# Square-root law for the axial beam of an opaque channel

A long channel fed with gas sends a beam along its axis. When the mean free path at the entrance is much shorter than the channel but much longer than its radius, this axial beam equals that of a thin orifice backed by gas of density

$$n_\text{eff}=\sqrt{\frac{\pi n_0}{2\sqrt2\,\sigma L}} ,$$

where $n_0$ is the entrance density, $L$ the channel length and $\sigma$ the collision cross-section. The total flow is proportional to $n_0$, so the axial beam grows as the square root of the flow. The derivation finds the total flow first, then the axial beam, and then combines them.

## Premises and conventions

The channel is a round tube of radius $a$. The coordinate $z$ runs along its axis from the entrance, $z=0$, to the exit, $z=L$.

1. **Walls.** Gas and wall share one temperature $T$. The wall returns every molecule it receives, intact, with the cosine distribution and the Maxwell speed distribution for $T$.
2. **Density.** The density falls linearly to zero at the exit: $n(z)=n_0(1-z/L)$.
3. **Mean free path.** It is taken as the same for all speeds, $\lambda(z)=1/[\sqrt2\,\sigma n(z)]$, where $\sigma$ is the hard-sphere cross-section $\pi d^2$ for molecules of diameter $d$. Its entrance value is $\lambda_0=1/(\sqrt2\,\sigma n_0)$.
4. **Collisions.** They remove molecules from a given velocity at the rate set by $\lambda$. They supply molecules to that velocity at the rate found in an equilibrium gas of the local density $n(z)$.
5. **Ordering of lengths.** $a\ll\lambda_0\ll L$.
6. **Outside.** Molecules do not collide after leaving the exit, and none enter through it from outside.

The normalised Maxwell distribution is $g(v)$, with $\int g\,d^3v=1$, and the mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}$ for molecules of mass $m$. Intensity $I$ means molecules per second and per unit solid angle.

## Step 1: the total flow is set by the walls

Take a cross-section far from both ends. A molecule crosses it at an angle $\theta$ to the axis, after travelling a distance $\ell$ from the wall. It therefore started at $z-\ell\cos\theta$. By premise 1, the wall there emits like a gas of density $n(z-\ell\cos\theta)$. The net flow is

$$\dot N=\frac{\bar v}{4\pi}\int dA\int d\Omega\;\cos\theta\;n(z-\ell\cos\theta).$$

Directions with $\theta>\pi/2$ describe molecules moving back towards the entrance, and $\cos\theta$ gives them the negative sign they need.

For the linear profile,

$$n(z-\ell\cos\theta)=n(z)+\frac{n_0}{L}\,\ell\cos\theta .$$

The first term cancels between forward and backward directions. In the second, write $\ell=\rho/\sin\theta$, where $\rho$ is the distance to the wall projected onto the cross-section. With $d\Omega=\sin\theta\,d\theta\,d\varphi$, the factors $\sin\theta$ cancel:

$$\dot N=\frac{\bar v n_0}{4\pi L}\int_0^\pi\cos^2\theta\,d\theta\int dA\int_0^{2\pi}\rho\,d\varphi .$$

The angular integral is $\pi/2$. For the other two, fix $\varphi$ and cut the disc into chords parallel to that direction. A chord at distance $y$ from the centre has length $2\sqrt{a^2-y^2}$. Integrating $\rho$ along it gives half its length squared, so

$$\int dA\,\rho=\int_{-a}^{a}2(a^2-y^2)\,dy=\frac{8a^3}{3}.$$

Integration over $\varphi$ multiplies this by $2\pi$. Hence

$$\boxed{\dot N=\frac{2\pi a^3\bar v\,n_0}{3L}}$$

Leaving out collisions between molecules is justified by premise 5. At any fixed $\theta$ other than $0$ or $\pi$, the path $\ell\le 2a/\sin\theta$ becomes arbitrarily short compared with $\lambda_0$ and $L$ in the limit $a/\lambda_0\to0$. The integrand in $\theta$ is bounded, so the shrinking cones around the axis contribute nothing to the flow in this limit.

Those same cones contain the axial beam. A molecule moving parallel to the axis did not come from the side wall on its current path, so its history has to be followed through the gas.

## Step 2: follow the axial molecules through the gas

Write the phase-space density of molecules moving parallel to the axis towards the exit as $w(z)g(v)$. The quantity $w$ is the density of an equilibrium gas that would contain equally many molecules at this velocity. Premises 3 and 4 give the balance of gain and loss:

$$\frac{dw}{dz}=\frac{n(z)-w(z)}{\lambda(z)},\qquad w(0)=n_0 .$$

The speed has cancelled, so the beam keeps the Maxwell form $g(v)$. The boundary value states that the entrance is fed by equilibrium gas of density $n_0$.

Measure the gas still ahead of a molecule by the optical depth to the exit,

$$\tau(z)=\int_z^L\frac{dz'}{\lambda(z')} .$$

Since $d\tau/dz=-1/\lambda$, multiplying the balance by $e^{-\tau}$ gives

$$\frac{d}{dz}\left(w\,e^{-\tau}\right)=\frac{n\,e^{-\tau}}{\lambda}.$$

Integrate from entrance to exit. With $\tau_0=\tau(0)$ and $n_\text{eff}=w(L)$,

$$n_\text{eff}=n_0e^{-\tau_0}+\int_0^{\tau_0}n\,e^{-\tau}\,d\tau .$$

The first term counts molecules that cross the whole channel without a collision. The second counts molecules by the place of their last collision.

## Step 3: insert the linear profile

Let $s=L-z$ be the distance upstream of the exit. Then $n=n_0s/L$, and

$$\tau=\frac{\sqrt2\,\sigma n_0}{L}\int_0^s s'\,ds'=\frac{\sqrt2\,\sigma n_0s^2}{2L},\qquad
\tau_0=\frac{\sqrt2\,\sigma n_0L}{2}=\frac{L}{2\lambda_0}.$$

Therefore $s/L=\sqrt{\tau/\tau_0}$ and $n=n_0\sqrt{\tau/\tau_0}$. Integration by parts gives

$$\int_0^{\tau_0}\sqrt{\frac{\tau}{\tau_0}}\,e^{-\tau}d\tau
=-e^{-\tau_0}+\frac{1}{2\sqrt{\tau_0}}\int_0^{\tau_0}\frac{e^{-\tau}}{\sqrt\tau}\,d\tau .$$

The boundary term cancels the uncollided contribution. The substitution $\tau=u^2$ turns the remaining integral into $\sqrt\pi\,\operatorname{erf}\sqrt{\tau_0}$, so

$$\boxed{n_\text{eff}=n_0\,\frac{\sqrt\pi}{2}\,\frac{\operatorname{erf}\sqrt{\tau_0}}{\sqrt{\tau_0}}}$$

For $\tau_0\to0$ this tends to $n_0$: the channel is transparent, and the axial beam is that of an orifice at the entrance density. For $\tau_0\gg1$ the error function tends to 1. Inserting $\tau_0$ then gives the opaque limit,

$$n_\text{eff}=\frac{n_0}{2}\sqrt{\frac{\pi}{\tau_0}}=\sqrt{\frac{\pi n_0}{2\sqrt2\,\sigma L}} .$$

If a cross-section $\sigma'$ is defined instead by $\lambda=1/(n\sigma')$, then $\sigma'=\sqrt2\,\sigma$ and the same result reads $n_\text{eff}=\sqrt{\pi n_0/(2\sigma'L)}$.

The gas in the channel has density $n_\text{eff}$ at the distance

$$s_\text{eff}=L\,\frac{n_\text{eff}}{n_0}=\sqrt{\frac{\pi L}{2\sqrt2\,\sigma n_0}}$$

from the exit. Raising $n_0$ moves this position towards the exit as $n_0^{-1/2}$. The density there consequently rises as $n_0^{1/2}$ instead of $n_0$.

## Step 4: from density to beam intensity

Every line parallel to the axis that ends on the exit area $\pi a^2$ passes through the same density profile. The axial intensity is therefore

$$I_0=\pi a^2n_\text{eff}\int_0^\infty v^3g(v)\,dv
=\pi a^2\,\frac{n_\text{eff}\bar v}{4\pi}=\frac{a^2\bar v\,n_\text{eff}}{4}.$$

A thin orifice of the same area, backed by equilibrium gas of density $n_\text{eff}$ at temperature $T$, gives the same expression on its axis. The equivalence concerns the axial direction.

Now eliminate $n_0$ with the flow from Step 1, $n_0=3L\dot N/(2\pi a^3\bar v)$. In the opaque limit,

$$n_\text{eff}=\sqrt{\frac{3\dot N}{4\sqrt2\,\sigma a^3\bar v}},
\qquad
\boxed{I_0=\frac14\sqrt{\frac{3a\bar v\,\dot N}{4\sqrt2\,\sigma}}}$$

At fixed $a$, $T$ and $\sigma$, the axial intensity is proportional to $\dot N^{1/2}$. The length has cancelled: at fixed flow, a longer opaque channel has the same axial intensity.

A source with a cosine distribution and the same total flow has axial intensity $\dot N/\pi$. The gain over it is

$$\kappa=\frac{\pi I_0}{\dot N}=\frac{\pi}{4}\sqrt{\frac{3a\bar v}{4\sqrt2\,\sigma\dot N}},$$

which falls as $\dot N^{-1/2}$. More flow gives a stronger axial beam but a smaller gain over the cosine source.

The full expression with the error function also gives the local exponent of the growth, at fixed $a$, $L$, $T$ and $\sigma$:

$$\frac{d\ln I_0}{d\ln\dot N}=\frac12+\frac{\sqrt{\tau_0}\,e^{-\tau_0}}{\sqrt\pi\,\operatorname{erf}\sqrt{\tau_0}} .$$

It tends to 1 for $\tau_0\to0$ and to $1/2$ for $\tau_0\to\infty$.

## Illustration: NH₃ through one channel of a collimated injector

Consider a model channel of radius 0.05 mm and length 20 mm at 300 K. The entrance pressure of NH₃ is 5 Pa, and the molecular mass is 17.03 amu. The cross-section is an assumed 0.6 nm², so the results belong to this model.

The ideal-gas law, $n_0=p_0/(k_BT)$, and the formulas above give:

| Quantity | Value |
|---|---|
| Entrance density $n_0$ | 1.21 × 10¹⁵ cm⁻³ |
| Mean free path $\lambda_0$ | 0.976 mm |
| Optical depth $\tau_0$ | 10.2 |
| Mean speed $\bar v$ | 611 m/s |
| Total flow $\dot N$ | 9.65 × 10¹² s⁻¹ |
| Effective density $n_\text{eff}$, opaque limit | 3.34 × 10¹⁴ cm⁻³ |
| Distance $s_\text{eff}$ from the exit | 5.54 mm |
| Axial intensity $I_0$ | 1.28 × 10¹⁴ s⁻¹ sr⁻¹ |
| Gain $\kappa$ over a cosine source | 41.5 |

The mean free path is more than ten times the radius and less than a tenth of the length, in line with premise 5. Replacing the error function by 1 changes $n_\text{eff}$ by a relative amount of 6.0 × 10⁻⁶.

At a distance $D=$ 150 mm on the axis, without scattering on the way, a surface facing the channel receives $I_0/D^2=$ 5.67 × 10¹¹ cm⁻² s⁻¹ from this channel.

Doubling the entrance pressure doubles the total flow. The full expression then raises the axial intensity by a factor of 1.414, while the square-root law gives $\sqrt2=$ 1.414. By the square-root law, doubling the axial NH₃ beam takes four times the gas flow.

Step 4 turns the effective density into the axial intensity $I_0$, plotted here against the total flow $\dot N$ for NH₃ with $a=$ 0.05 mm, $L=$ 20 mm, $T=$ 300 K and $\sigma=$ 0.6 nm² held fixed. The full expression follows the transparent limit at low flow and bends over to the square-root law at high flow. The two limits cross at $\dot N=$ 7.4 × 10¹¹ s⁻¹, well below the flow in the table.

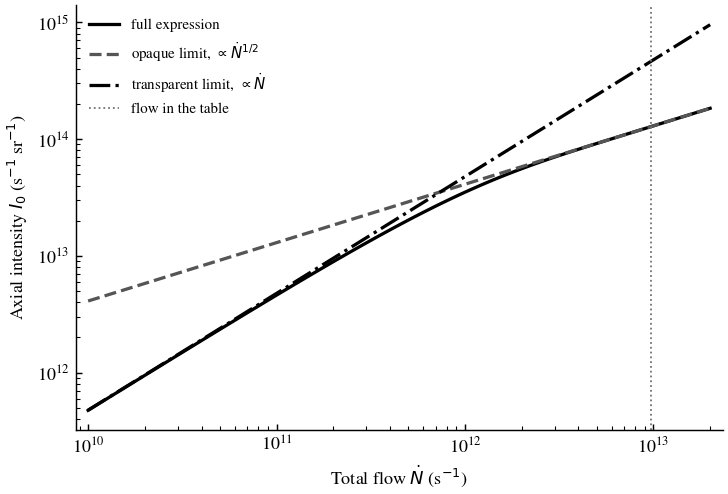

